# Exchange narrowing of static disorder

An exciton shared by many sites samples many site energies at once. The task is to find how far this averaging reduces the spread of its energy. Cover the text below each **Stop and predict** until you have an answer.

## 1. Premises and conventions

- There are $N$ sites, each with one optical transition. The state $|n\rangle$ has site $n$ excited and all others in their ground state, and one excitation is present.
- Neighbouring sites are coupled by a real transfer energy $J>0$. Couplings beyond neighbours are set to zero.
- All sites have the same transition dipole $\boldsymbol\mu$, with the same direction.
- Site $n$ has energy $E_0+\delta_n$. The offsets $\delta_n$ are constant in time (static disorder) and vary from one member of an ensemble to the next.
- Ensemble averages, written $\langle\cdots\rangle$, obey $\langle\delta_n\rangle=0$ and $\langle\delta_n\delta_m\rangle=\sigma^2C_{nm}$, with $C_{nn}=1$. Uncorrelated disorder means $C_{nm}=0$ for $n\neq m$.
- "Width" means the standard deviation of a state's energy over the ensemble.
- The disorder is treated to first order in the $\delta_n$.

The Hamiltonian is $H=H_0+W$, with

$$H_0=E_0\sum_n|n\rangle\langle n|+J\sum_{n}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big),\qquad W=\sum_n\delta_n|n\rangle\langle n| .$$

On a ring with $N\ge3$, site $N+1$ is site 1. On an open chain with $N\ge2$, the coupling sum stops at $n=N-1$.

## 2. The width of any nondegenerate state

Let $|\psi\rangle=\sum_n c_n|n\rangle$ be a normalised, nondegenerate eigenstate of $H_0$. First-order perturbation theory shifts its energy by

$$E^{(1)}=\langle\psi|W|\psi\rangle=\sum_n p_n\delta_n,\qquad p_n=|c_n|^2,\qquad \sum_n p_n=1 .$$

The shift is a weighted mean of the site offsets.

**Stop and predict.** The weights add up to 1. Does the width therefore equal $\sigma$?

The mean of $E^{(1)}$ is zero, so its variance is

$$\Delta^2=\Big\langle\Big(\sum_n p_n\delta_n\Big)^2\Big\rangle=\sigma^2\sum_{n,m}p_np_mC_{nm}. \tag{1}$$

For uncorrelated disorder the terms with $n=m$ remain:

$$\Delta^2=\sigma^2\sum_n p_n^2. \tag{2}$$

Since $p_n^2\le p_n$, the sum is at most 1. It equals 1 if the state sits on one site. Sharing the excitation between sites makes the width smaller than $\sigma$; this is exchange narrowing.

## 3. The ring

On the ring, the plane waves

$$|k\rangle=\frac1{\sqrt N}\sum_{n=1}^N e^{ikn}|n\rangle,\qquad k=\frac{2\pi j}{N},\quad j=0,\dots,N-1,$$

are eigenstates of $H_0$. Each site receives amplitude from its two neighbours, which multiplies its own amplitude by $J(e^{ik}+e^{-ik})$. Hence

$$\varepsilon_k=E_0+2J\cos k .$$

**Stop and predict.** Which of these states can absorb light from the ground state?

The transition dipole of $|k\rangle$ has magnitude $(\mu/\sqrt N)\,\big|\sum_n e^{ikn}\big|$. The geometric sum vanishes for $k\ne0$ and equals $N$ for $k=0$. All the oscillator strength is therefore in $k=0$. This state is nondegenerate, because $\cos k<1$ for every other allowed $k$, so Section 2 applies.

Its weights are $p_n=1/N$. Equation (2) gives $\Delta^2=\sigma^2N\,(1/N)^2$, or

$$\boxed{\Delta_{\rm ring}=\frac{\sigma}{\sqrt N}} \tag{3}$$

## 4. The open chain

Try $c_n\propto\sin n\theta$. The identity $\sin(n-1)\theta+\sin(n+1)\theta=2\cos\theta\,\sin n\theta$ satisfies the eigenvalue equation inside the chain. At the ends, the amplitudes on the missing sites $0$ and $N+1$ must vanish. The first does so by construction, and the second requires $\theta_q=\pi q/(N+1)$ with $q=1,\dots,N$. The energies $E_0+2J\cos\theta_q$ are all different.

To normalise, write $\sin^2x=\tfrac12(1-\cos2x)$. The term $n=0$ contributes nothing, so the sum may run from 0 to $N$, and the cosines then cancel as the real part of a full geometric sum. Hence $\sum_n\sin^2n\theta_q=(N+1)/2$ and

$$c_n=\sqrt{\frac{2}{N+1}}\,\sin n\theta_q .$$

The oscillator strength is proportional to $\big(\sum_nc_n\big)^2$. The standard sine sum gives

$$\sum_{n=1}^N\sin n\theta_q=\frac{\sin(N\theta_q/2)\,\sin\big((N+1)\theta_q/2\big)}{\sin(\theta_q/2)} .$$

Here $(N+1)\theta_q/2=\pi q/2$. The sum is zero for even $q$ and $\cot(\theta_q/2)$ for odd $q$. The cotangent falls as $q$ grows, so $q=1$ is the brightest state, and it is the one meant by "bright state" on the chain.

**Stop and predict.** Its weights are largest in the middle and smallest at the ends. Is it narrowed more or less than the ring state?

With $\theta=\pi/(N+1)$, equation (2) needs the sum of $p_n^2=4\sin^4(n\theta)/(N+1)^2$. Use

$$\sin^4x=\tfrac38-\tfrac12\cos2x+\tfrac18\cos4x .$$

Again let $n$ run from 0 to $N$. The two cosine sums are real parts of $\sum_n e^{2\pi imn/(N+1)}$ with $m=1$ and $m=2$. Both vanish because $N+1\ge3$ does not divide $m$. What remains is

$$\sum_{n=1}^N\sin^4n\theta=\frac{3(N+1)}8,\qquad \sum_np_n^2=\frac{4}{(N+1)^2}\,\frac{3(N+1)}{8}=\frac{3}{2(N+1)} .$$

Therefore

$$\boxed{\Delta_{\rm chain}=\sigma\sqrt{\frac{3}{2(N+1)}}} \tag{4}$$

The inequality $3/[2(N+1)]>1/N$ is equivalent to $N>2$. For equal $N\ge3$ the chain state is thus narrowed less: its uneven weights average over fewer sites.

## 5. Correlated disorder

Now let neighbouring sites tend to share the same offset.

**Stop and predict.** If every site had the same offset, what width would remain?

Suppose that each row of the correlation matrix has the same positive sum,

$$N_c=\sum_mC_{nm}\quad\text{for every }n .$$

For blocks of equal length, with one common offset inside each block and independent offsets in different blocks, $N_c$ is the number of sites per block. 

On the ring, $p_n=1/N$, and equation (1) becomes

$$\Delta^2=\frac{\sigma^2}{N^2}\sum_n\sum_mC_{nm}=\frac{\sigma^2N_c}{N},\qquad\boxed{\Delta_{\rm ring}=\frac{\sigma}{\sqrt{N/N_c}}} \tag{5}$$

The number of sites $N$ is replaced by $N/N_c$. If all offsets are equal, $N_c=N$ and the width is $\sigma$: the whole ring shifts rigidly, and nothing is averaged.

On the chain, insert $p_np_m=\tfrac12(p_n^2+p_m^2)-\tfrac12(p_n-p_m)^2$ into equation (1). The equal row sums and the symmetry of $C$ give

$$\Delta^2=\sigma^2\Big[\frac{3N_c}{2(N+1)}-\frac12\sum_{n,m}C_{nm}(p_n-p_m)^2\Big]. \tag{6}$$

The first term is equation (4) with $N+1$ replaced by $(N+1)/N_c$. For $C_{nm}\ge0$ the second term lowers the width, and it is small when the weights vary little between correlated sites. In that sense the replacement is approximate on the chain.

### Correlation that decays around a ring

Take $N$ even, $M=N/2$, and let the correlation fall by a factor $\beta$ per step along the shorter way round:

$$C(d)=\beta^{\min(d,\,N-d)},\qquad 0\le\beta<1,\quad d=0,\dots,N-1 .$$

A correlation matrix must have no negative eigenvalue. This one is unchanged by rotation of the ring, so its eigenvectors are the plane waves of Section 3, with eigenvalues $\lambda_j=\sum_dC(d)e^{ikd}$. Put $z=\beta e^{ik}$. Because $e^{ikM}=(-1)^j$, the power $z^M=(-1)^j\beta^M$ is real. Pairing $d$ with $N-d$ gives

$$\lambda_j={\rm Re}\Big[1+2\sum_{d=1}^{M-1}z^d+z^M\Big]={\rm Re}\,\frac{(1+z)(1-z^M)}{1-z}=\frac{(1-\beta^2)\,\big(1-(-1)^j\beta^M\big)}{1-2\beta\cos k+\beta^2} .$$

Every factor is positive, so the model is admissible. The row sum is the eigenvalue with $j=0$:

$$N_c=\lambda_0=\frac{(1+\beta)(1-\beta^{N/2})}{1-\beta}. \tag{7}$$

At $\beta=0$ this gives $N_c=1$, the uncorrelated case. As $\beta\to1$ it tends to $N$, the rigid shift.

## 6. A test of the first-order premise

The next order mixes other plane waves into the bright ring state. Their matrix elements are $\langle k|W|0\rangle=N^{-1}\sum_n e^{-ikn}\delta_n$. For uncorrelated disorder, $\langle|\langle k|W|0\rangle|^2\rangle=\sigma^2/N$. The energy denominators are $\varepsilon_0-\varepsilon_k=2J(1-\cos k)=4J\sin^2(k/2)$.

**Stop and predict.** Does this mixing raise or lower the mean energy of the bright state?

For $J>0$ the bright state lies above all others, so every denominator is positive and the mean energy rises:

$$\langle E^{(2)}\rangle=\frac{\sigma^2}{4NJ}\sum_{j=1}^{N-1}\frac1{\sin^2(\pi j/N)} . \tag{8}$$

At fixed $N$, the ratio of this shift to the width (3) is proportional to $\sigma/J$. It tends to zero for weak disorder.

## 7. Illustration: a ring of ten chromophores

Consider a model ring with $N=10$ chromophores whose dipoles stand perpendicular to the ring plane. The assumed parameters are a site disorder $\sigma=5$ meV and a coupling $J=100$ meV. For the correlated case, the assumed correlation between neighbours is $\beta=0.5$.

**Stop and predict.** Order these three widths before reading the table: uncorrelated ring, uncorrelated chain of the same length, correlated ring.

| Case | Formula | Width (meV) |
|---|---|---|
| Single site | $\sigma$ | 5 |
| Ring, uncorrelated | (3) | 1.58 |
| Open chain of ten, uncorrelated | (4) | 1.85 |
| Ring, correlated | (5), (7) | 2.70 |

Equation (7) gives $N_c=2.91$, so the correlated ring averages over $N/N_c=3.44$ independent offsets instead of ten. Its width is the largest of the three, but still below that of a single site.

$\beta$, the correlation between neighbours, is varied in the plot of the ring width from equations (5) and (7), with $N=10$ and $\sigma=5$ meV held fixed. The width rises steadily from the uncorrelated value of 1.58 meV and approaches the single-site width as $\beta\to1$, where the narrowing is lost.

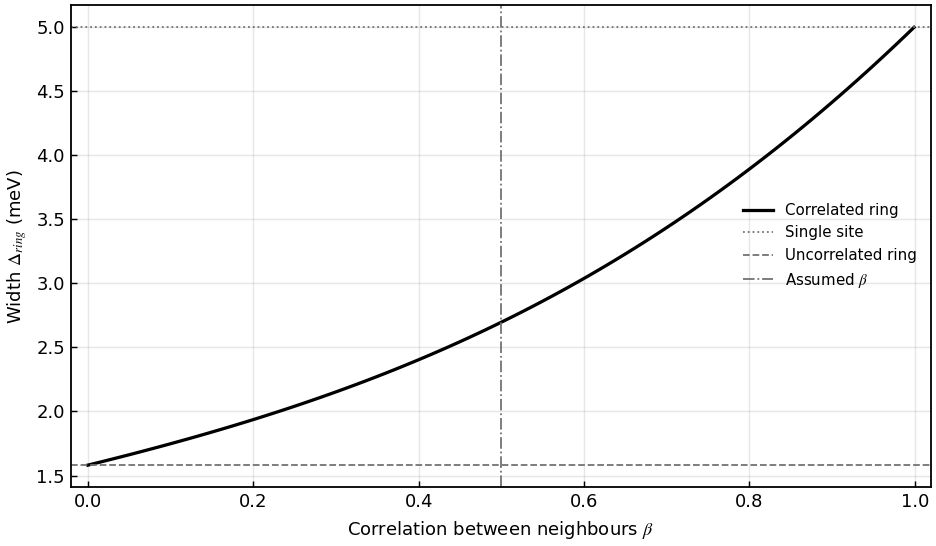

For the uncorrelated ring, equation (8) gives a mean second-order shift of 0.206 meV, which is 0.130 times the first-order width.